# Logarithmic dehydroxylation from a flat activation-energy spectrum

An oxide film contains hydroxyl groups whose activation energies for loss are spread evenly from $E_1$ to $E_2$. The model has these premises:

- Each group is lost independently and irreversibly, in a first-order step.
- The rate constant is $k(E)=\nu e^{-E/\theta}$, where $\theta=k_BT$ and the attempt frequency $\nu$ is the same for all groups.
- The film is at the constant temperature $T$ from $t=0$ on, and each group keeps its energy $E$.

The residue $\rho(t)$ is the fraction of the initial groups still present, so $\rho(0)=1$. The width of the spectrum is $\Delta=E_2-E_1$, and $\ln$ is the natural logarithm.

> **Predict.** Two groups differ in activation energy by $\theta\ln 10$. How do their mean lifetimes compare?

## Problem 1: The reaction edge

Find the probability $p(E,t)$ that a group of energy $E$ survives to time $t$. Locate the energy $E^*$ at which $p=1/e$, and find the energy interval over which $p$ climbs from $1/10$ to $9/10$.

### Solution

The rate equation $\partial p/\partial t=-k(E)\,p$ with $p(E,0)=1$ gives

$$p(E,t)=\exp\!\left(-\nu t\,e^{-E/\theta}\right).$$

The mean lifetime is $1/k=e^{E/\theta}/\nu$. An extra energy $\theta\ln 10$ therefore makes it ten times longer, which answers the opening question.

The condition $p=1/e$ requires $\nu t\,e^{-E/\theta}=1$, hence

$$E^*=\theta\ln(\nu t),\qquad p=\exp\!\left(-e^{-(E-E^*)/\theta}\right).$$

Solving the second form for the energy gives $E=E^*-\theta\ln(-\ln p)$. The climb from $1/10$ to $9/10$ thus takes

$$\theta\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 $\theta$. Time has dropped out of this width. The edge moves up in energy as $\ln t$ and keeps its shape.

> **Predict.** Replace the smooth edge by a sharp cut at $E^*$, with everything below lost and everything above kept. The residue would be $(E_2-E^*)/\Delta$. Does the smooth edge leave more than this, or less? Note your guess; Problem 4 settles it.

## Problem 2: Averaging over the flat spectrum

Write $\rho(t)$ as an integral over $E$. Reduce it to the function

$$G(u)=\int_u^\infty\frac{e^{-s}}{s}\,ds,\qquad u>0.$$

Before reading on, choose a new variable that turns the double exponential into a single one.

### Solution

In a flat spectrum the fraction of groups between $E$ and $E+dE$ is $dE/\Delta$, so

$$\rho(t)=\frac1\Delta\int_{E_1}^{E_2}\exp\!\left(-\nu t\,e^{-E/\theta}\right)dE.$$

The useful variable is the exponent itself, $u=\nu t\,e^{-E/\theta}$. It obeys $du=-u\,dE/\theta$, so $dE=-\theta\,du/u$. The limits become

$$u_1=\nu t\,e^{-E_1/\theta},\qquad u_2=\nu t\,e^{-E_2/\theta},$$

with $u_1>u_2$. The minus sign reverses the limits:

$$\rho(t)=\frac{\theta}{\Delta}\int_{u_2}^{u_1}\frac{e^{-u}}{u}\,du=\frac{\theta}{\Delta}\left[G(u_2)-G(u_1)\right].$$

This follows from the premises without approximation.

> **Predict.** When the edge lies well inside the spectrum, $u_2\ll1$ and $u_1\gg1$. Which of the two terms carries the logarithm of time?

## Problem 3: The logarithm and its constant

Show that

$$G(u)=-\ln u-\gamma+K(u),\qquad K(u)=\int_0^u\frac{1-e^{-s}}{s}\,ds,$$

where $\gamma$ is Euler's constant, 0.5772. Use the known integral $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$. Then bound $K(u)$, and bound $G(u)$ for large $u$.

### Solution

Split the integral for $G$ at $s=1$, and write $e^{-s}=1-(1-e^{-s})$ in the part from $u$ to $1$:

$$G(u)=\int_u^1\frac{ds}{s}-\int_u^1\frac{1-e^{-s}}{s}\,ds+\int_1^\infty\frac{e^{-s}}{s}\,ds.$$

The first term is $-\ln u$. The second is $-K(1)+K(u)$, and the third is $G(1)$. Therefore

$$G(u)=-\ln u-\left[K(1)-G(1)\right]+K(u).$$

It remains to identify the bracket. Integrate the known integral by parts, with $1-e^{-s}$ as the antiderivative of $e^{-s}$ below $s=1$ and $-e^{-s}$ above it. The boundary terms vanish, and

$$-\gamma=\int_0^1e^{-s}\ln s\,ds+\int_1^\infty e^{-s}\ln s\,ds=-K(1)+G(1).$$

So $K(1)-G(1)=\gamma$, which proves the formula.

For the bounds, $0<1-e^{-s}<s$ when $s>0$, hence $0<K(u)<u$. In $G(u)$ the factor $1/s$ is at most $1/u$, hence

$$0<G(u)<\frac{e^{-u}}{u}.$$

The term $G(u_2)$ therefore carries the logarithm, and $G(u_1)$ fades exponentially as $u_1$ grows.

> **Predict.** The edge needs some distance from both ends of the spectrum. Which end asks for more room, the top or the bottom?

## Problem 4: The residue and its remainder

Combine Problems 2 and 3 into a formula for $\rho(t)$ with a bounded remainder. Explain the constant $\gamma$ in terms of the edge.

### Solution

Since $-\ln u_2=E_2/\theta-\ln(\nu t)$,

$$\rho(t)=\frac{E_2-\theta\left[\ln(\nu t)+\gamma\right]}{E_2-E_1}+r,\qquad r=\frac{\theta}{\Delta}\left[K(u_2)-G(u_1)\right].$$

The bounds of Problem 3 give

$$-\frac{\theta}{\Delta}\,\frac{e^{-u_1}}{u_1}<r<\frac{\theta}{\Delta}\,u_2.$$

For $u_2\ll1$ and $u_1\gg1$ the remainder is small compared with $\theta/\Delta$, and

$$\boxed{\rho(t)\approx\frac{E_2-k_BT\left[\ln(\nu t)+\gamma\right]}{E_2-E_1}}$$

**How much room?** Let the edge stand a distance $m\theta$ from one end. At the top, $u_2=e^{-m}$. At the bottom, $u_1=e^{m}$, and the bound is $e^{-m}\exp(-e^{m})$ in units of $\theta/\Delta$. For $m=3$ the two bounds are 0.050 and 9.4 × 10⁻¹¹. The top asks for more room.

**Why $\gamma$?** The boxed residue equals that of a sharp cut at

$$E_c=E^*+\gamma\theta.$$

This cut lies above $E^*$, so the smooth edge leaves less than a sharp cut at $E^*$ would, by $\gamma\theta/\Delta$. Two contributions compete. With $u=e^{-(E-E^*)/\theta}$ and a spectrum reaching far beyond the edge on both sides, the survivors below $E^*$ span an equivalent energy

$$\theta\int_1^\infty\frac{e^{-u}}{u}\,du=\theta\,G(1),$$

which is 0.219 $\theta$. The losses above $E^*$ span

$$\theta\int_0^1\frac{1-e^{-u}}{u}\,du=\theta\,K(1),$$

which is 0.797 $\theta$. The losses win, and their excess is $\gamma\theta$.

> **Predict.** You want to remove a further fraction $\delta$ of the initial groups. Must you add a fixed time to the anneal, or multiply its duration by a fixed factor?

## Problem 5: Time and temperature as levers

Find the loss per decade of time. Then find two ways to lower the residue by a further $\delta$: a longer anneal at the same $T$, and a hotter anneal of a fresh film for the same $t$. The edge stays well inside the spectrum throughout, and $\nu$, $E_1$ and $E_2$ do not depend on temperature.

### Solution

From $dG/du=-e^{-u}/u$ and $\partial u/\partial\ln t=u$, the result of Problem 2 gives

$$\frac{\partial\rho}{\partial\ln t}=-\frac{\theta}{\Delta}\left(e^{-u_2}-e^{-u_1}\right)\approx-\frac{\theta}{\Delta}.$$

Each decade of time removes the same fraction, $\theta\ln 10/\Delta$, while the loss rate $-d\rho/dt\approx\theta/(\Delta\,t)$ falls as $1/t$.

A further drop $\delta$ at fixed temperature needs $\ln(t'/t)=\delta\Delta/\theta$, so

$$t'=t\,\exp\!\left(\frac{\delta\,\Delta}{k_BT}\right).$$

The duration is multiplied by a fixed factor, which answers the question.

At fixed duration the boxed formula is linear in $T$. The same drop needs a temperature rise

$$\delta T=\frac{\delta\,\Delta}{k_B\left[\ln(\nu t)+\gamma\right]}.$$

> **Predict.** An anneal lasts ten hours at 150 °C, and the spectrum runs from 1.0 to 2.0 eV. With an attempt frequency of 10¹³ s⁻¹, is the edge nearer to the bottom or to the top?

## Problem 6: Indium zinc oxide on a polymer support

A model indium zinc oxide film on a polymer support is held at 150 °C for 10 h. The assumed parameters are $\nu$ = 10¹³ s⁻¹, $E_1$ = 1.0 eV and $E_2$ = 2.0 eV. The support is assumed to forbid a higher temperature. Find the residue, check it against the integral of Problem 2, and find the duration that would lower it by a further 0.1 of the initial count.

### Solution

**Step 1: thermal energy and time.** With 0 °C at 273.15 K, the temperature is 423.15 K, so $\theta$ = 36.46 meV. With 3600 s to the hour, the duration is 3.60 × 10⁴ s, which gives $\ln(\nu t)$ = 40.42.

**Step 2: the edge.** The edge stands at $E^*$ = 1.474 eV. This is 13.0 $\theta$ above the bottom and 14.4 $\theta$ below the top, so it is slightly nearer to the bottom. The equivalent sharp cut is at $E_c$ = 1.495 eV.

**Step 3: the residue.** The boxed formula gives

$\rho$ = (2.0 − 1.495) / (2.0 − 1.0) = 0.505.

Leaving out $\gamma$ would raise this by 0.021.

**Step 4: the remainder.** The upper bound on $r$ is $\theta u_2/\Delta$ = 2.0 × 10⁻⁸, and the lower bound is smaller in magnitude. The edge is well inside the spectrum.

**Step 5: comparison with the integral.** Numerical integration over the spectrum, at the same temperature, gives the last column.

| Duration (h) | Residue, boxed formula | Residue, integral over $E$ |
|---|---|---|
| 1 | 0.5889 | 0.5889 |
| 10 | 0.5049 | 0.5049 |
| 100 | 0.4209 | 0.4209 |

Each row lies 0.0840 below the one before it.

The integral and the boxed formula share one straight line over many decades of time, and they part only near the ends, where the integral levels off towards 1 and 0 while the formula runs past these values. The residue is plotted against the duration on a logarithmic axis, with the temperature held at 150 °C, $\nu$ = 10¹³ s⁻¹, $E_1$ = 1.0 eV and $E_2$ = 2.0 eV. The vertical line marks the 10 h anneal, which lies well within the straight part.

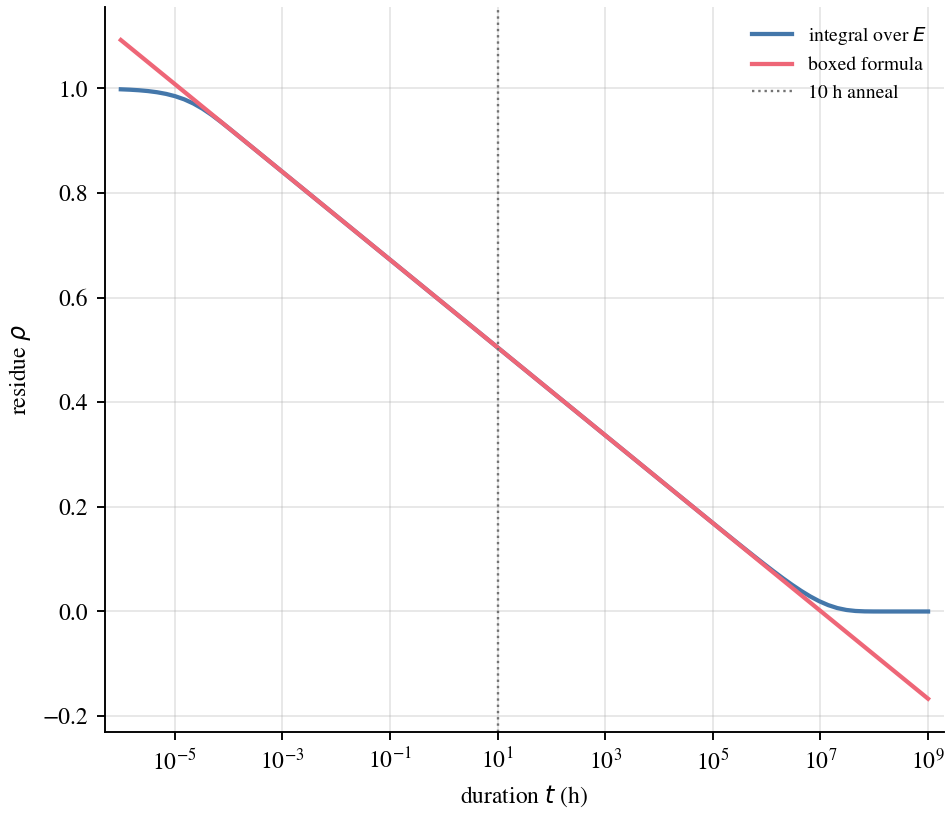

> **Predict.** Suppose the assumed attempt frequency were ten times larger. Which row would then describe the 10 h anneal?

The frequency and the time enter only as the product $\nu t$. The 10 h anneal would take the residue now listed for 100 h.

**Step 6: a further drop.** Lowering the residue by another 0.1 multiplies the duration by 15.5, to 155 h. For a fresh film annealed for 10 h, a temperature rise of 28.3 K would do the same, but the assumed limit of the support rules it out. In this model the longer anneal is the lever that remains.

The residue of 0.505 belongs to the model film with its assumed spectrum and attempt frequency.